\section*{Satellite broadening from random shutter-dose errors}

\subsection*{1. Premises and conventions}

A superlattice of $N$ periods grows along $x$. Period $j$ has thickness
\begin{equation}
L_j = L+\delta_j ,\qquad \langle\delta_j\rangle=0,\qquad \langle\delta_j\delta_k\rangle=s^2\,\delta_{jk}^{\mathrm{K}},
\label{eq:thick}
\end{equation}
where $\delta_{jk}^{\mathrm{K}}$ is the Kronecker symbol.

\begin{itemize}
\item The errors $\delta_j$ are independent, Gaussian and identically distributed, with $s>0$.
\item Scattering is kinematic: single scattering, no absorption, no interference with the substrate.
\item $q>0$ is the wavevector transfer along $x$ inside the film, $q=(4\pi/\lambda)\sin\alpha$, with $\lambda$ the wavelength in the film and $\alpha$ the angle between the beam and the layers.
\item Each period scatters with the same amplitude $A(q)$, referred to its lower boundary. $A$ is nonzero at the satellite and is taken constant across its width. Section 6 lifts the assumption of equal amplitudes.
\item Intensity means the average over an ensemble of films grown with the same error statistics.
\item Widths are full widths at half maximum in $q$, without instrumental broadening.
\end{itemize}

The lower boundary of period $n$ lies at
\begin{equation}
x_n=\sum_{j=0}^{n-1}L_j=nL+\sum_{j=0}^{n-1}\delta_j ,\qquad n=0,\dots,N-1 .
\label{eq:pos}
\end{equation}
An error in one period therefore displaces every later period. Position errors accumulate: the variance of $x_n-nL$ is $ns^2$.

\subsection*{2. Average over the thickness errors}

The intensity is
\begin{equation}
I(q)=|A|^2\sum_{n,m=0}^{N-1}\left\langle e^{iq(x_n-x_m)}\right\rangle .
\label{eq:double}
\end{equation}
For $n>m$ put $k=n-m$. By (\ref{eq:pos}), $x_n-x_m$ contains exactly $k$ independent errors, so the average factorises:
\begin{equation}
\left\langle e^{iq(x_n-x_m)}\right\rangle=e^{ikqL}\left\langle e^{iq\delta}\right\rangle^k .
\end{equation}
The single average follows by completing the square:
\begin{equation}
\left\langle e^{iq\delta}\right\rangle=\int_{-\infty}^{\infty}\frac{e^{-\delta^2/2s^2}}{\sqrt{2\pi}\,s}\,e^{iq\delta}\,d\delta=e^{-q^2s^2/2}.
\label{eq:char}
\end{equation}
Define
\begin{equation}
\gamma=\frac{q^2s^2}{2},\qquad r=e^{-\gamma},\qquad z=r\,e^{iqL}.
\end{equation}
Each pair with $n-m=k>0$ contributes $z^k$, and the reversed pair contributes its complex conjugate. Coherence between periods thus decays by the factor $e^{-\gamma}$ per period, and falls to $1/e$ over $1/\gamma$ periods.

\subsection*{3. Sum over a finite film}

There are $N$ diagonal terms and $N-k$ pairs at separation $k$. Hence
\begin{equation}
\frac{I}{|A|^2}=N+2\,\mathrm{Re}\sum_{k=1}^{N-1}(N-k)z^k .
\label{eq:single}
\end{equation}
To sum it, write the weighted series as a sum of geometric series:
\begin{equation}
\sum_{k=1}^{N-1}(N-k)z^k=\sum_{p=1}^{N-1}\sum_{k=1}^{p}z^k
=\sum_{p=1}^{N-1}\frac{z-z^{p+1}}{1-z}
=\frac{Nz}{1-z}-\frac{z(1-z^N)}{(1-z)^2}.
\label{eq:geom}
\end{equation}
The first equality holds because $z^k$ occurs for $p=k,\dots,N-1$, which is $N-k$ times. In the last step the sum over $p$ may start at $p=0$, since that term vanishes.

Next use
\begin{equation}
1+2\,\mathrm{Re}\frac{z}{1-z}=\mathrm{Re}\frac{1+z}{1-z}=\frac{1-|z|^2}{|1-z|^2}.
\end{equation}
The intensity becomes
\begin{equation}
\frac{I}{|A|^2}=N K-2\,\mathrm{Re}\frac{z(1-z^N)}{(1-z)^2},
\label{eq:finite}
\end{equation}
\begin{equation}
K=\frac{1-r^2}{1-2r\cos qL+r^2}=\frac{\sinh\gamma}{\cosh\gamma-\cos qL}.
\label{eq:K}
\end{equation}
The second form of $K$ follows on dividing numerator and denominator by $2r$.

\textbf{Thick-film condition.} Since $|1-z|\ge 1-r$, the second term of (\ref{eq:finite}) has magnitude at most $2r(1+r^N)/(1-r)^2$. At fixed $\gamma$ the largest value of $NK$ is $N(1+r)/(1-r)$. The ratio of the two is
\begin{equation}
\frac{2r(1+r^N)}{N(1-r^2)}=\frac{1+r^N}{N\sinh\gamma}<\frac{2}{N\gamma}.
\label{eq:bound}
\end{equation}
So ``thick'' means $N\gamma\gg1$: the film contains many coherence lengths. Then $I\simeq N|A|^2K$.

\subsection*{4. Width of a satellite}

Satellite $m=1,2,\dots$ is centred, to leading order in $\gamma$, at
\begin{equation}
q_m=\frac{2\pi m}{L}.
\end{equation}
Let $\theta=(q-q_m)L$, so that $\cos qL=\cos\theta$. The damping varies across the peak as
\begin{equation}
\gamma(q)=\gamma_m\left(1+\frac{\theta}{2\pi m}\right)^2,\qquad \gamma_m=\frac{q_m^2s^2}{2}.
\label{eq:gvar}
\end{equation}
The half-maximum points found below have $|\theta|\simeq\gamma_m$. There $\gamma$ differs from $\gamma_m$ by a relative amount of order $\gamma_m/(\pi m)$, which vanishes with $\gamma_m$. Set $\gamma=\gamma_m$ across the peak.

At $\theta=0$, $K=\sinh\gamma/(\cosh\gamma-1)$. Half of this value is reached when the denominator of (\ref{eq:K}) has doubled:
\begin{equation}
\cosh\gamma-\cos\theta_h=2(\cosh\gamma-1)
\quad\Longrightarrow\quad
1-\cos\theta_h=\cosh\gamma-1 .
\end{equation}
With $1-\cos\theta_h=2\sin^2(\theta_h/2)$ and $\cosh\gamma-1=2\sinh^2(\gamma/2)$,
\begin{equation}
\theta_h=2\arcsin\!\left[\sinh(\gamma/2)\right],\qquad \sinh(\gamma/2)\le1 .
\label{eq:half}
\end{equation}
The half-maximum points are $\pm\theta_h$, so the full width in $q$ is $2\theta_h/L$. For $\gamma\ll1$, $\theta_h\to\gamma$, and
\begin{equation}
\Delta q_m=\frac{2\gamma_m}{L}=\frac{q_m^2s^2}{L}.
\label{eq:main}
\end{equation}
Premises used: $q_m^2s^2\ll1$ and $N q_m^2s^2/2\gg1$.

\textbf{Line shape.} For small $\gamma$ and $\theta$, expand (\ref{eq:K}) with $\cosh\gamma-\cos\theta\simeq(\gamma^2+\theta^2)/2$:
\begin{equation}
K\simeq\frac{2\gamma}{\gamma^2+\theta^2}.
\end{equation}
This is a Lorentzian of half width $\gamma$ in $\theta$. The Gaussian distribution of thickness gives a Lorentzian peak because the correlation decays exponentially with the number of periods.

\textbf{Order dependence.} Inserting $q_m$ in (\ref{eq:main}),
\begin{equation}
\Delta q_m=\frac{4\pi^2m^2s^2}{L^3}.
\label{eq:order}
\end{equation}
The disorder width grows as $m^2$, with $m$ counted from $q=0$.

\subsection*{5. First correction for finite thickness}

Keep $N\gamma$ large but finite and drop $z^N$, whose magnitude is $e^{-N\gamma}$. Put $w=\gamma-i\theta$, so that $z=e^{-w}$ near the satellite. For small $w$,
\begin{equation}
\frac{z}{(1-z)^2}=\frac{1}{4\sinh^2(w/2)}\simeq\frac1{w^2},\qquad
\mathrm{Re}\frac1{w^2}=\frac{\gamma^2-\theta^2}{(\gamma^2+\theta^2)^2}.
\end{equation}
Let $u=\theta/\gamma$ and $\epsilon=1/(N\gamma)$. Equation (\ref{eq:finite}) becomes
\begin{equation}
\frac{I}{|A|^2}\simeq\frac{2N}{\gamma}\left[\frac1{1+u^2}-\epsilon\,\frac{1-u^2}{(1+u^2)^2}\right].
\end{equation}
The bracket equals $1-\epsilon$ at $u=0$. Half maximum requires
\begin{equation}
\frac1{1+u^2}-\epsilon\,\frac{1-u^2}{(1+u^2)^2}=\frac{1-\epsilon}{2}.
\label{eq:halfeps}
\end{equation}
Put $u=1+\eta$. To first order the first term is $\frac12-\frac{\eta}{2}$, while the second is of order $\epsilon\eta$ and drops out. Thus $\eta=\epsilon$, and
\begin{equation}
\Delta q_m\simeq\frac{2\gamma_m}{L}\left(1+\frac1{N\gamma_m}\right)=\frac{q_m^2s^2}{L}+\frac{2}{NL}.
\label{eq:corr}
\end{equation}
The added term does not depend on $m$; to this order, the $m^2$ dependence belongs to the disorder term.

\subsection*{6. Fluctuating period amplitudes}

A dose error can change a period's amplitude as well as its thickness. Let
\begin{equation}
A_j=A_0+A_1\delta_j ,\qquad A_0\neq0 ,
\end{equation}
with $A_0$ and $A_1$ constant across the satellite. For $n-m=k>0$ the lower period $m$ enters through both its amplitude and its thickness, the $k-1$ periods between through thickness alone, and period $n$ through amplitude alone:
\begin{equation}
\left\langle A_m^*A_n e^{iq(x_n-x_m)}\right\rangle
=\left\langle A_m^*e^{iqL_m}\right\rangle z^{k-1}\langle A_n\rangle .
\end{equation}
Differentiating (\ref{eq:char}) with respect to $q$ gives
\begin{equation}
\left\langle\delta e^{iq\delta}\right\rangle=iqs^2e^{-q^2s^2/2}.
\label{eq:deriv}
\end{equation}
The pair average is therefore $z^k(|A_0|^2+iqs^2A_0A_1^*)$. For a thick film, summation over $k$ yields
\begin{equation}
\frac IN=|A_0|^2K+|A_1|^2s^2+2\,\mathrm{Re}\left[iqs^2A_0A_1^*\frac{z}{1-z}\right].
\end{equation}
Because $|z/(1-z)|\le r/(1-r)=1/(e^\gamma-1)<1/\gamma$, the last term is at most
\begin{equation}
\frac{2qs^2|A_0A_1|}{\gamma}=\frac{4|A_0A_1|}{q}.
\end{equation}
This bound is independent of $s$, and $|A_1|^2s^2$ vanishes as $s\to0$. The peak of $|A_0|^2K$ grows as $2|A_0|^2/\gamma$. The leading width (\ref{eq:main}) is therefore unchanged.

\subsection*{7. Illustration: LaNiO$_3$/LaAlO$_3$ with fluctuating La dose}

\textbf{Dose model.} One period receives $p$ La shutter doses, one per perovskite layer. Each dose has an independent Gaussian relative error of standard deviation $\sigma$. The model assumes that the deposited thickness is proportional to the La dose, with the same mean thickness $d$ per dose in both compounds. A fractional dose changes the laterally averaged thickness continuously. Then
\begin{equation}
L=pd,\qquad s=\sqrt p\,\sigma d,\qquad q_m^2s^2=\frac{4\pi^2m^2\sigma^2}{p}.
\label{eq:dose}
\end{equation}
The square root arises because the variances of $p$ independent doses add. The satellites considered are the small-angle orders, counted from $q=0$.

\textbf{Inputs.} A period has 3 layers of LaNiO$_3$ and 5 layers of LaAlO$_3$, and the film has 200 periods. The assumed thickness per dose is $d=$ 0.4 nm and the assumed dose error is $\sigma=$ 10\%. Take order $m=$ 2.

\textbf{Evaluation.}
\begin{itemize}
\item Mean period: $L=$ 3.20 nm.
\item Thickness error per period: $s=$ 0.113 nm.
\item Satellite position: $q_m=$ 3.93 nm$^{-1}$.
\item Small parameter: $q_m^2s^2=$ 0.197.
\item Thick-film parameter: $N\gamma_m=$ 19.7.
\item Disorder width from (\ref{eq:main}): 0.0617 nm$^{-1}$.
\item Width with the finite-thickness term from (\ref{eq:corr}): 0.0648 nm$^{-1}$.
\end{itemize}

Direct summation of (\ref{eq:single}), with $\gamma$ varying across the peak as in (\ref{eq:gvar}) and with constant $A$, gives a full width of 0.0651 nm$^{-1}$. It differs from (\ref{eq:corr}) by 0.46\%. These widths are results of the dose model with its assumed $d$ and $\sigma$.

At what dose error does disorder, rather than the finite film thickness, set the satellite width? The plot compares the width from the full sum (\ref{eq:finite}), with $\gamma=\gamma_m$ across the peak, with (\ref{eq:corr}) and (\ref{eq:main}) for $m=$ 2, $N=$ 200, $p=$ 8 and $d=$ 0.4 nm. Well to the right of $N\gamma_m=1$ the full width follows (\ref{eq:corr}) and approaches the disorder width, whereas to the left it levels off and both approximations fall below it.

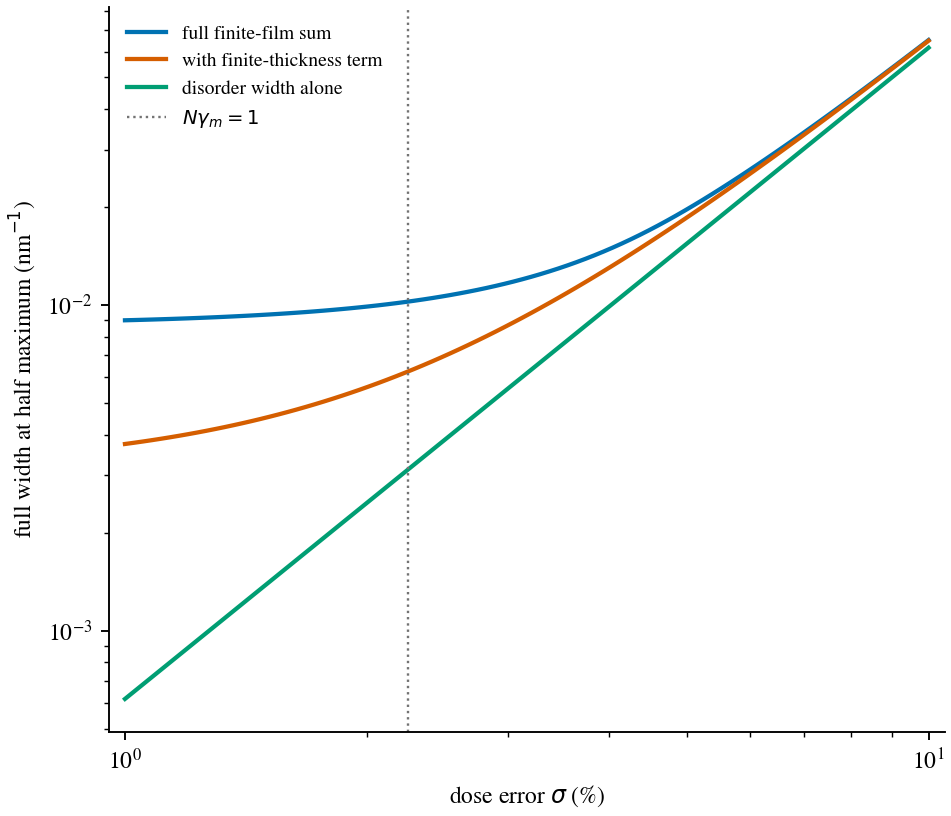

